# Reading an error plot: when is the $1/L^3$ formula good enough?

An oxygen vacancy of charge $+2$ hops through an oxide. Computed in a periodic cell, its migration barrier contains a false contribution from the vacancy's repeated images. The plot shows how much of that error remains after three treatments. It comes from electrostatic sums for a few localised charges in a uniform medium, with a lattice constant $a_0$ and a dielectric constant $\epsilon=10$ close to those of magnesium oxide.

The simple formula under test is

$$\Delta E=\frac{4\pi k d^2}{3\epsilon L^3},$$

where $L$ is the edge of the cubic cell, $d$ the hop length and $k=1.44$ eV nm. It accounts for the charge being more spread out at the saddle, halfway through the hop, than at the start.

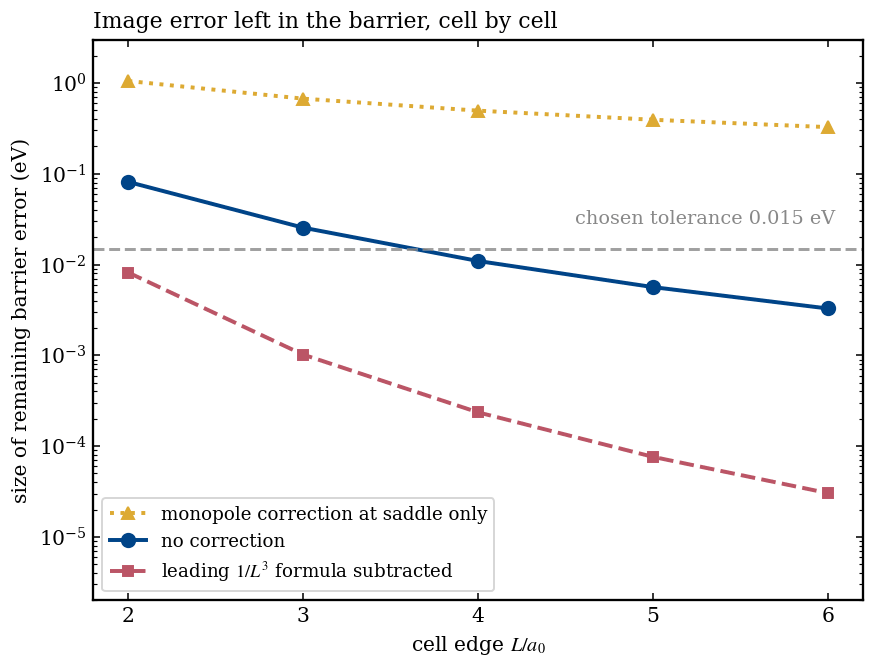

## Read the exponents first

The vertical axis is logarithmic and the horizontal one is linear, so a power law appears as a curve that flattens to the right. To find its exponent, compare two points whose edges differ by a factor of two, such as 3 and 6.

The salmon squares drop from about $1\times10^{-3}$ to $3\times10^{-5}$ eV, a factor of about 33. Since $2^5=32$, this remainder falls roughly as $1/L^5$. Do the same with the blue circles: their ratio is close to $2^3$.

Subtracting one term has thus raised the exponent by two. Inversion symmetry of the lattice of images rules out a $1/L^4$ term, so the formula gains accuracy quickly as the cell grows.

The yellow triangles only halve, which marks a $1/L$ error. Both states carry the same net charge, so their monopole errors cancel in the barrier; correcting the saddle alone puts one back. Continuing from about 0.33 eV at $6a_0$, this curve would reach 0.015 eV only near

$$L\approx6a_0\times\frac{0.33}{0.015}\approx130a_0.$$

## Then read the range

Now follow the grey tolerance line. Every salmon square lies below it, so **the formula is good enough from $2a_0$ to $6a_0$, the whole range drawn**. To see what that saves, find the first blue circle below the line, divide its edge by $2a_0$ and cube the result: without the formula, you need a cell with eight times the volume.

The range depends on the tolerance. At $10^{-3}$ eV, the square at $3a_0$ sits almost on the limit, so $4a_0$ is the safe choice. The uncorrected barrier would need about $9a_0$, by $1/L^3$ extrapolation of the last blue circle.

These ranges belong to the uniform medium. In a real crystal, local fields and the relaxation of neighbouring ions can change the coefficient of $1/L^3$ itself. To test the formula there, compute the barrier in at least three cells and plot it against $1/L^3$. The points must lie on a straight line, and its slope must match the formula's $4\pi kd^2/(3\epsilon)$. If the line is straight but the slope differs, drop the formula and read the barrier from the intercept at $1/L^3=0$.